## Midgap-to-flat-band stretch-out counts the swept interface states

Interface states whose occupation follows the Fermi level widen the gate-voltage interval between midgap and flat band. The widening is $q/C_{\rm ox}$ times the number of states per area through which the Fermi level passes, for donors and acceptors alike.

### Premises and derivation

Let $q>0$ be the elementary charge, $C_{\rm ox}=\varepsilon_{\rm ox}/t_{\rm ox}$ the oxide capacitance per area, and $\psi_s$ the surface potential relative to the bulk of the semiconductor, positive when the bands bend down. The gate is a metal. All charges are per area, and

$$V_G=\phi_{ms}+\psi_s-\frac{Q_s(\psi_s)+Q_{it}(\psi_s)+Q_o}{C_{\rm ox}} .$$

Here $\phi_{ms}$ is the work-function difference in volts, $Q_s$ the semiconductor charge and $Q_{it}$ the charge in interface states. $Q_o$ is the oxide charge, weighted by its distance from the gate divided by $t_{\rm ox}$; it stays fixed during the voltage sweep.

Measure energies at the interface from the local intrinsic level, $u=E-E_i$, and let the Fermi level stand at $u_F$. At each gate voltage the states are in equilibrium with the semiconductor, filled below $u_F$ and empty above it. A donor is positive when empty and neutral when filled; an acceptor is neutral when empty and negative when filled. With densities $D_d$ and $D_a$ per area and energy, in a gap from $-E_h$ to $E_h$,

$$Q_{it}(u_F)=q\int_{u_F}^{E_h}D_d\,du-q\int_{-E_h}^{u_F}D_a\,du,\qquad \frac{dQ_{it}}{du_F}=-q\,(D_d+D_a)=-q\,D_{it}(u_F).$$

The two kinds differ in their total charge but not in its derivative.

In a p-type semiconductor whose bulk Fermi level lies $q\phi_B$ below the intrinsic level, $u_F=q(\psi_s-\phi_B)$. Flat band is $\psi_s=0$, so $u_F=-q\phi_B$; midgap is $\psi_s=\phi_B$, so $u_F=0$. Subtracting the two gate voltages removes $\phi_{ms}$ and $Q_o$:

$$V_{MG}-V_{FB}=B_0+S,\qquad B_0=\phi_B+\frac{|Q_s(\phi_B)|}{C_{\rm ox}},$$

$$\boxed{S=\frac{q}{C_{\rm ox}}\,N_{sw},\qquad N_{sw}=\int_{-q\phi_B}^{0}D_{it}(u)\,du .}$$

$B_0$ is the interval of the trap-free curve with the same doping and oxide, and $S$ is the stretch-out. For n-type material, with $\phi_B$ again positive, the interval is $V_{FB}-V_{MG}$ and the integral runs from $0$ to $q\phi_B$.

The trap-free term follows from Poisson's equation with Boltzmann carriers and fully ionized acceptors of density $N_A$. Put $v=q\psi/k_BT$ and $u_B=q\phi_B/k_BT$. Neutrality in the bulk gives $N_A=2n_i\sinh u_B$. Integrating Poisson's equation once, from the field-free bulk to the surface at midgap, gives

$$Q_s^2=2\varepsilon_s k_BT\int_0^{u_B}\!\left(N_A-n_ie^{u_B-v}+n_ie^{v-u_B}\right)dv
=2\varepsilon_s k_BT\left[N_Au_B-2n_i(\cosh u_B-1)\right].$$

### A stressed film

A p-type model capacitor has a 7 nm SiO$_2$ film and is held at 300 K. Its doping is $N_A=$ 10¹⁷ cm$^{-3}$. A constant current density $J=$ 0.001 A cm$^{-2}$ flows through the oxide for $t=$ 100 s; the gate-voltage sweep follows after the stress.

The following parameters are assumed: relative permittivities 4 for the oxide and 12 for the semiconductor, intrinsic density $n_i=$ 10¹⁰ cm$^{-3}$, and half-gap $E_h=$ 0.55 eV. The assumed model of damage is that the interface is trap-free before stress and that the states created depend on the injected charge per area $Jt$ alone:

$$D_{it}(u)=D_m\left[1+\left(\frac{u}{w}\right)^2\right],\qquad D_m=D_0\left(\frac{Jt}{Q_0}\right)^{\nu}.$$

The assumed constants are $D_0=$ 10¹² cm$^{-2}$ eV$^{-1}$, $Q_0=$ 0.1 C cm$^{-2}$, $\nu=$ 0.5 and $w=$ 0.3 eV. States in the lower half of the gap are taken as donors, those in the upper half as acceptors. The count is then

$$N_{sw}=D_m\left[q\phi_B+\frac{(q\phi_B)^3}{3w^2}\right].$$

With $\phi_B=$ 0.417 V, this gives $N_{sw}=$ 6.85 × 10¹¹ cm$^{-2}$ and $S=$ 0.217 V, beside a trap-free interval $B_0=$ 0.645 V. These and all later results belong to the model.

### Question

How do the stretch-out $S$ and the full interval $B_0+S$ respond if one of these conditions is changed and the others are kept?

1. The stress lasts 300 s.
2. The oxide is 10 nm thick, with the same current density and stress time.
3. The doping is 10¹⁸ cm$^{-3}$, with the same profile $D_{it}(u)$.
4. The states in the lower half of the gap are acceptors instead of donors.
5. The stress also leaves 10¹² cm$^{-2}$ trapped electrons in the oxide, in a sheet 3.5 nm from the gate, and they stay there during the sweep.

### Prediction by reasoning

**Longer stress.** More charge is injected, so $D_{it}$ rises at every energy while the swept energies stay the same. $S$ increases. Because $0<\nu<1$, it increases by a smaller factor than the time. $B_0$ contains no interface states and stays put.

**Thicker oxide.** The injected charge is the same, and so is the count $N_{sw}$. The same charge acts across a smaller capacitance, so $S$ grows in proportion to $t_{\rm ox}$. In $B_0$ the oxide part grows in that proportion too, but $\phi_B$ does not change. The ratio $S/B_0$ therefore rises.

**Heavier doping.** The bulk Fermi level moves toward the valence band. Flat band now lies at a lower $u_F$, while midgap remains at $u_F=0$. The swept window gains a strip at its lower end, where the density exceeds that in the rest of the window. $S$ thus grows by a larger factor than $\phi_B$. The trap-free interval changes as well, so the sign of the change in $S/B_0$ has to be calculated.

**Acceptors for donors.** An empty state changes from $+q$ to neutral, and a filled one from neutral to $-q$. Either way the charge falls by $q$ per state, whatever the position of the Fermi level. Midgap and flat band move by the same positive voltage, and $S$ is unchanged.

**Electrons in the oxide.** Their charge is the same at midgap and at flat band. Both voltages become more positive by the same amount, and $S$ is unchanged.

### Prediction by calculation

**Longer stress.** From $S\propto D_m\propto t^{\nu}$,

$$\frac{S'}{S}=\left(\frac{t'}{t}\right)^{\nu}.$$

The factor is 1.73, and $S$ rises from 0.217 V to 0.376 V. The full interval widens by the difference, 0.159 V.

**Thicker oxide.** With $N_{sw}$ fixed, $S'/S=t_{\rm ox}'/t_{\rm ox}=$ 1.43, so $S'=$ 0.310 V. The trap-free interval becomes

$$B_0'=\phi_B+\frac{|Q_s(\phi_B)|\,t_{\rm ox}'}{\varepsilon_{\rm ox}},$$

which is 0.742 V. The ratio $S/B_0$ rises from 0.336 to 0.417. The larger stretch-out does not mean more states: multiplied by the new, smaller $C_{\rm ox}/q$, it returns the old count.

**Heavier doping.** The barrier $\phi_B$ rises to 0.476 V. The added strip contributes

$$S'-S=\frac{qD_m}{C_{\rm ox}}\left[q(\phi_B'-\phi_B)+\frac{q^3(\phi_B'^3-\phi_B^3)}{3w^2}\right],$$

or 0.0607 V. $S$ grows by the factor 1.28, against 1.14 for $\phi_B$. The trap-free interval grows more strongly, to 1.25 V, and $S/B_0$ falls from 0.336 to 0.222. The stretch-out increases in volts although its share relative to the trap-free interval decreases. Subtracting the trap-free interval of the old doping would count the added depletion charge as trapped charge.

Doping $N_A$ is varied in the figure, which shows $B_0$ and $S$ for the 7 nm oxide at 300 K, with the profile $D_{it}(u)$ left by 100 s of stress held fixed. Both contributions increase with doping, but toward heavy doping $B_0$ climbs much more steeply than $S$.

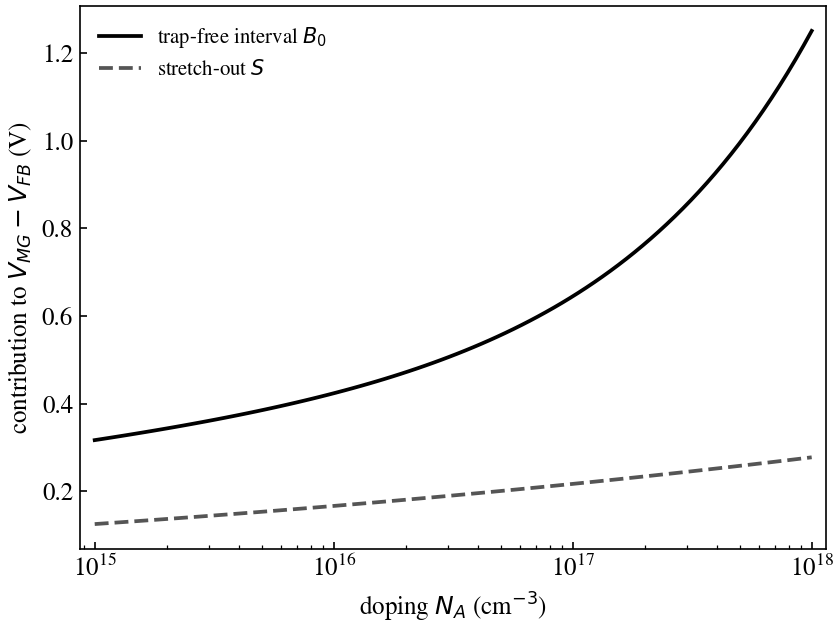

**Acceptors for donors.** The lower half of the gap holds

$$N_L=D_m\left(E_h+\frac{E_h^3}{3w^2}\right)$$

states per area, so both voltages move by $+qN_L/C_{\rm ox}=$ 0.369 V. Relative to the trap-free curve, the shifts are:

| Lower-half states | Shift of $V_{MG}$ (V) | Shift of $V_{FB}$ (V) | Difference $S$ (V) |
|---|---:|---:|---:|
| Donors | 0 | −0.217 | 0.217 |
| Acceptors | 0.369 | 0.152 | 0.217 |

With donors, midgap is the point at which the interface states are neutral. With acceptors, they are negative at both points, because the states below the swept window are filled throughout.

**Electrons in the oxide.** At fixed $\psi_s$, a sheet of $N_o$ electrons per area at distance $x_c$ from the gate raises the field between gate and sheet, counted positive from gate to semiconductor, by $qN_o/\varepsilon_{\rm ox}$. The gate voltage therefore rises by

$$\Delta V_o=\frac{qN_ox_c}{\varepsilon_{\rm ox}},$$

which is 0.158 V at both points. The flat-band voltage is then displaced by $\Delta V_o-S=$ −0.0585 V from the curve without interface states or oxide charge. Converting the magnitude of this displacement alone into a count would give 1.85 × 10¹¹ cm$^{-2}$, below the actual $N_{sw}=$ 6.85 × 10¹¹ cm$^{-2}$, since the two charges partly cancel at flat band. The stretch-out retains the actual count.

### The responses together

| Condition | $B_0$ (V) | $S$ (V) | $B_0+S$ (V) | $N_{sw}$ (cm$^{-2}$) |
|---|---:|---:|---:|---:|
| Reference | 0.645 | 0.217 | 0.861 | 6.85 × 10¹¹ |
| Longer stress | 0.645 | 0.376 | 1.02 | 1.19 × 10¹² |
| Thicker oxide | 0.742 | 0.310 | 1.05 | 6.85 × 10¹¹ |
| Heavier doping | 1.25 | 0.277 | 1.53 | 8.76 × 10¹¹ |
| Acceptors for donors | 0.645 | 0.217 | 0.861 | 6.85 × 10¹¹ |
| Electrons in oxide | 0.645 | 0.217 | 0.861 | 6.85 × 10¹¹ |

The count fixes the mean density in the swept window, $N_{sw}/(q\phi_B)$, which is 1.64 × 10¹² cm$^{-2}$ eV$^{-1}$ in the reference case. Two dopings with the same interface profile resolve the added strip:

$$\overline{D}_{it}=\frac{N_{sw}'-N_{sw}}{q(\phi_B'-\phi_B)} .$$

For the two dopings above this mean is 3.22 × 10¹² cm$^{-2}$ eV$^{-1}$. It exceeds the mean over the reference window, as the rise of $D_{it}$ away from midgap requires.